# Maximum directivity of a first-order microphone

**Model and conventions.** Two silicon microphones sit on one axis, a distance $d$ apart. Each is a point receiver of sound pressure, equally sensitive in all directions, and the pair does not disturb the sound field. The axis points from the rear microphone to the front one. The angle $\theta$ lies between this axis and the direction *towards* a distant source, so $\theta=0$ is a source straight ahead. The source sends plane waves of angular frequency $\omega$, with time factor $e^{i\omega t}$ and sound speed $c$. The wavenumber is $k=\omega/c$, and the dimensionless frequency is $x=kd$.

The electronics delay the rear signal by $\tau\ge 0$ and subtract it from the front signal. The delay is also written as the ratio $r=c\tau/d$, the electronic delay divided by the acoustic travel time $d/c$.

The **on-axis directivity factor** of a response $H(\theta)$ is the squared response straight ahead divided by the mean squared response over all directions:

$$Q=\frac{|H(0)|^2}{\frac{1}{4\pi}\int |H|^2\,d\Omega}.$$

Its level in decibels is $10\log_{10}Q$. Multiplying $H$ by a constant leaves $Q$ unchanged.

## Problem 1: The output of the pair

Both microphones have the same sensitivity. Find the output of the pair relative to the output of the front microphone alone.

**Solution.** A plane wave from direction $\theta$ travels the extra distance $d\cos\theta$ to reach the rear microphone. The rear signal therefore lags by $(d/c)\cos\theta$; a negative value means that it leads. The electronics add the lag $\tau$. The total phase lag is

$$\varphi=\omega\tau+kd\cos\theta=x\,(r+\cos\theta).$$

With the front signal set to 1, the delayed rear signal is $e^{-i\varphi}$, and the difference is

$$H(\theta)=1-e^{-i\varphi}.$$

Its squared magnitude is

$$|H|^2=2-2\cos\varphi=4\sin^2(\varphi/2).$$

The response depends on direction through $\varphi$, and it vanishes where the electronic and acoustic lags cancel, $\varphi=0$.

## Problem 2: The first-order pattern

Let $x\to0$ at fixed $r$. Show that the response, scaled to 1 straight ahead, becomes

$$D(\theta)=b+(1-b)\cos\theta,$$

and express $b$ through the delay.

**Solution.** For small $\varphi$ the exponential series gives $1-e^{-i\varphi}=i\varphi+O(\varphi^2)$. Hence

$$H(\theta)=ix\,(r+\cos\theta)+O(x^2),\qquad H(0)=ix\,(1+r)+O(x^2).$$

The ratio has the limit

$$\frac{H(\theta)}{H(0)}\to\frac{r+\cos\theta}{1+r}=b+(1-b)\cos\theta,\qquad b=\frac{r}{1+r}=\frac{\tau}{\tau+d/c}.$$

Solving for the delay gives

$$\tau=\frac{b}{1-b}\,\frac dc .$$

The constant $b$ is the omnidirectional share of the pattern, and $1-b$ is the share of the figure-of-eight $\cos\theta$. Zero delay gives $b=0$. A delay equal to the travel time $d/c$ gives $b=1/2$.

## Problem 3: The directivity factor as a function of $b$

Calculate $Q$ for the pattern of Problem 2, and evaluate it for $b=1$, $b=1/2$ and $b=0$.

**Solution.** The pattern does not depend on the azimuth around the axis. With $d\Omega=2\pi\sin\theta\,d\theta$ and $u=\cos\theta$, the mean square is

$$\frac{1}{4\pi}\int D^2\,d\Omega=\frac12\int_{-1}^{1}\left[b+(1-b)u\right]^2du.$$

Expanding the square gives three terms. The constant term averages to $b^2$. The cross term $2b(1-b)u$ is odd and averages to zero. The last term contains the mean of $u^2$, which is $1/3$. Since $D(0)=1$,

$$Q(b)=\frac{1}{b^2+(1-b)^2/3}.$$

| Pattern | $b$ | $Q$ |
|---|---|---|
| omnidirectional | 1 | 1 |
| cardioid | 1/2 | 3 |
| figure-of-eight | 0 | 3 |

The cardioid and the figure-of-eight have equal directivity factors, although their shapes differ. Between them, at $0<b<1/2$, the denominator is smaller than at either end: it is a quadratic in $b$ with positive leading coefficient and equal values at the two ends.

## Problem 4: The maximum

Find the largest $Q(b)$ over all real $b$. Find the null of the optimum pattern and its response to a source directly behind.

**Solution.** The numerator of $Q$ is fixed, so the task is to minimise the denominator. Completing the square gives

$$b^2+\frac{(1-b)^2}{3}=\frac{4b^2-2b+1}{3}=\frac14+\frac43\left(b-\frac14\right)^2.$$

The square is never negative and vanishes at $b=1/4$. Therefore

$$Q_{\max}=4\quad\text{at}\quad b=\tfrac14,$$

which is 6.02 dB. The pattern with this $b$ is the **hypercardioid**,

$$D(\theta)=\frac{1+3\cos\theta}{4}.$$

Its null lies at $\cos\theta=-1/3$, which is $\theta=$ 109.5°. Directly behind, $D(\pi)=-1/2$, a level of −6.02 dB relative to the front. The minus sign is a phase reversal.

The completed square also gives the loss for a wrong $b$:

$$Q(b)=\frac{4}{1+\frac{16}{3}\left(b-\frac14\right)^2}.$$

The loss starts at second order in the error of $b$.

## Problem 5: Can a phase shift between the two parts do better?

Let the omnidirectional and figure-of-eight parts have arbitrary complex weights,

$$H(\theta)=A+B\cos\theta,$$

not both zero. Show that $Q\le4$ still holds, and find when equality occurs.

**Solution.** The average over directions again removes the cross term, so

$$Q=\frac{|A+B|^2}{|A|^2+|B|^2/3}.$$

Compare the numerator with four times the denominator. Using $|A+B|^2=|A|^2+|B|^2+2\,\mathrm{Re}(A^*B)$,

$$4\left(|A|^2+\frac{|B|^2}{3}\right)-|A+B|^2=3|A|^2+\frac{|B|^2}{3}-2\,\mathrm{Re}(A^*B)=3\left|A-\frac B3\right|^2.$$

The right side is never negative, which proves $Q\le4$. Equality requires $A=B/3$. The two weights then have the same phase, and scaling to $A+B=1$ returns $A=1/4$ and $B=3/4$, the hypercardioid. A phase shift between the two parts therefore cannot raise the maximum, and any departure from $A=B/3$ lowers $Q$.

## Problem 6: The delay for a given spacing

The spacing is $d=$ 10 mm, and the assumed sound speed is $c=$ 343 m/s. Find the delay that makes the pair a hypercardioid. Then find the low-frequency $Q$ if the delay is instead one period of a 48000 Hz clock, or one period of a 96000 Hz clock.

**Solution.** Problem 2 with $b=1/4$ gives $r=1/3$, so

$$\tau=\frac{d}{3c}.$$

The acoustic travel time $d/c$ is 29.2 µs, and the required delay is 9.72 µs.

A clock of frequency $f_s$ gives $\tau=1/f_s$. The ratio $r=c/(f_sd)$ then fixes $b=r/(1+r)$, and Problem 4 gives $Q$:

| Clock (Hz) | Delay (µs) | $b$ | $Q$ | Level (dB) |
|---|---|---|---|---|
| 48000 | 20.8 | 0.417 | 3.48 | 5.42 |
| 96000 | 10.4 | 0.263 | 3.996 | 6.02 |

The faster clock has a period closer to the required delay, and its $Q$ is closer to 4.

With the delay set to $d/(3c)$, the null also follows from the timing. A source at $\cos\theta=-1/3$ reaches the rear microphone earlier by $d/(3c)$. The electronic delay removes this lead, and the two signals cancel. Since $\varphi=x(1/3+\cos\theta)$ vanishes there for every $x$, this null direction does not depend on frequency.

## Problem 7: The directivity at finite frequency

Keep $\tau=d/(3c)$, but drop the limit $x\to0$. Find $Q(x)$ and its first correction. Evaluate both at 250 Hz, 1000 Hz and 4000 Hz for the pair of Problem 6.

**Solution.** Problem 1 gives $|H|^2=2-2\cos[x(1/3+u)]$ with $u=\cos\theta$. Averaging the cosine over $u$ gives

$$\frac12\int_{-1}^{1}\cos\left[x\left(\tfrac13+u\right)\right]du=\cos\frac x3\,\frac{\sin x}{x}.$$

Straight ahead, $u=1$ and the phase lag is $4x/3$. Hence

$$Q(x)=\frac{1-\cos(4x/3)}{1-\cos(x/3)\,\dfrac{\sin x}{x}}.$$

With $y=x/3$, the numerator and denominator for small $x$ are

$$8y^2-\frac{32}{3}y^4+\dots,\qquad 2y^2-\frac{22}{15}y^4+\dots$$

Taking out the leading terms gives

$$Q(x)=4\,\frac{1-\frac{4}{3}y^2+\dots}{1-\frac{11}{15}y^2+\dots}=4\left(1-\frac{x^2}{15}\right)+O(x^4).$$

With $x=2\pi fd/c$ the values are:

| $f$ (Hz) | $x$ | $Q(x)$ | $4(1-x^2/15)$ |
|---|---|---|---|
| 250 | 0.0458 | 3.9994 | 3.9994 |
| 1000 | 0.183 | 3.9911 | 3.9911 |
| 4000 | 0.733 | 3.8568 | 3.8568 |

The limit $Q=4$ belongs to a spacing that is small compared with the wavelength. The correction is negative and grows as the square of the frequency.

## Problem 8: Unequal microphones

The rear microphone is more sensitive than the front one by 0.5 dB, a given mismatch. The delay is still $d/(3c)$. Find $Q$ at the three frequencies, and explain its fall at low frequency.

**Solution.** Let $g$ be the ratio of rear to front sensitivity. Here $g=10^{m/20}$ with the mismatch $m$ in decibels, which gives $g=$ 1.059. The response is now $H=1-g\,e^{-i\varphi}$, so

$$|H|^2=1+g^2-2g\cos\varphi=(g-1)^2+2g\,(1-\cos\varphi).$$

The angular average is the one from Problem 7, and

$$Q_g(x)=\frac{1+g^2-2g\cos(4x/3)}{1+g^2-2g\cos(x/3)\,\dfrac{\sin x}{x}}.$$

| $f$ (Hz) | $Q$, equal microphones | $Q$, mismatched |
|---|---|---|
| 250 | 4.00 | 1.66 |
| 1000 | 3.99 | 3.45 |
| 4000 | 3.86 | 3.82 |

To see the cause, write $g=1+\varepsilon$ and let $\varepsilon$ and $x$ both become small at a fixed ratio $\eta=\varepsilon/x$. Then

$$H\to ix\left(\tfrac13+i\eta+\cos\theta\right).$$

This is the complex pattern of Problem 5 with $A=1/3+i\eta$ and $B=1$, apart from a constant factor. It gives

$$Q\to\frac{16+9\eta^2}{4+9\eta^2}.$$

The mismatch adds an omnidirectional part in quadrature. The wanted difference signal shrinks in proportion to $x$, while the error $\varepsilon$ stays fixed, so $\eta$ grows as the frequency falls and $Q$ tends to 1.

The frequency $f$ is varied in the plot of $Q$, while the spacing of 10 mm, the sound speed of 343 m/s and the delay $d/(3c)$ are held fixed. Equal microphones keep $Q$ close to 4 at low frequency, whereas a mismatch of 0.5 dB pulls it down towards 1. With a mismatch of only 0.1 dB the same fall sets in at a lower frequency.

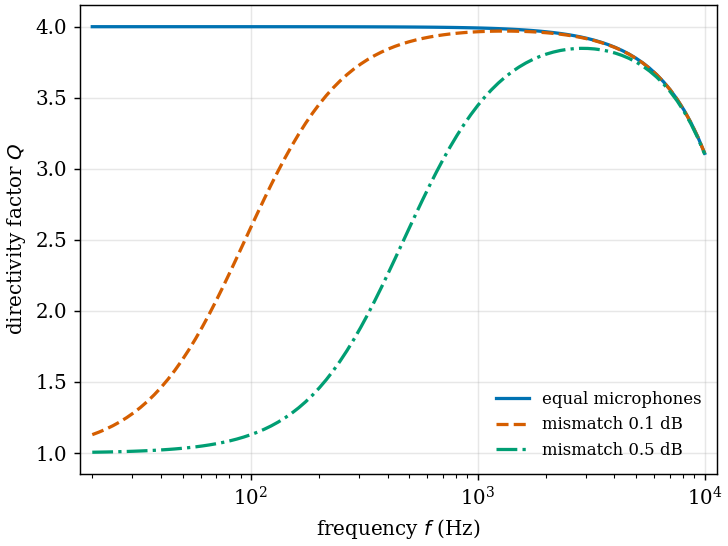

The limiting formula reaches $Q=2$ at $\eta^2=8/9$, which means

$$x=\frac{3\varepsilon}{2\sqrt2}.$$

For the present pair this is 343 Hz. The full expression $Q_g(x)$ gives 2.04 at that frequency.

## Problem 9: When does the pair beat a single microphone?

The microphones are equal again, with $\tau=d/(3c)$. Each adds self-noise of power spectral density $S$, and the two self-noises are uncorrelated. The surroundings add diffuse noise: uncorrelated plane waves with equal power from every solid angle. In one microphone alone this noise has density $S_a$. The wanted source is straight ahead. Find the ratio $S_a/S$ above which the pair has the better signal-to-noise ratio.

**Solution.** The pair multiplies the wanted signal power by

$$|H(0)|^2=4\sin^2\frac{2x}{3}.$$

The diffuse noise is multiplied by the angular mean of $|H|^2$. By the definition of $Q$, this mean is $|H(0)|^2/Q$. A delay does not alter a power spectrum, and uncorrelated noises add in power, so the self-noise at the output is $2S$.

Divide both noise densities by the signal gain. The noise referred to the wanted signal is

$$\frac{S_a}{Q}+\frac{S}{G},\qquad G=\frac{|H(0)|^2}{2}=2\sin^2\frac{2x}{3}.$$

A single microphone has $S_a+S$ in its place. A later equaliser scales signal and noise alike at each frequency and does not change the comparison. The pair is better when $S_a/Q+S/G<S_a+S$. For $Q>1$ this condition is

$$\frac{S_a}{S}>\rho=\frac{1/G-1}{1-1/Q}.$$

For the spacing of 10 mm the values are:

| $f$ (Hz) | $10\log_{10}G$ (dB) | $10\log_{10}Q$ (dB) | $10\log_{10}\rho$ (dB) |
|---|---|---|---|
| 250 | −27.3 | 6.02 | 28.5 |
| 1000 | −15.3 | 6.01 | 16.4 |
| 4000 | −3.56 | 5.86 | 2.34 |

The factor $G$ is the change in signal-to-noise ratio when self-noise is the sole noise. It first reaches 1 at $2x/3=\pi/4$, which is

$$f=\frac{3c}{16d},$$

or 6430 Hz for this pair. Below that frequency, subtraction costs signal-to-self-noise ratio, and the diffuse noise must exceed $\rho S$ before the directivity repays the cost.

For this pair the design is therefore a delay of 9.72 µs. It gives the first-order maximum $Q=4$, or 6.02 dB, in the limit of small $x$ with equal microphones. The threshold $\rho$ tells at each frequency whether that directivity improves the signal-to-noise ratio.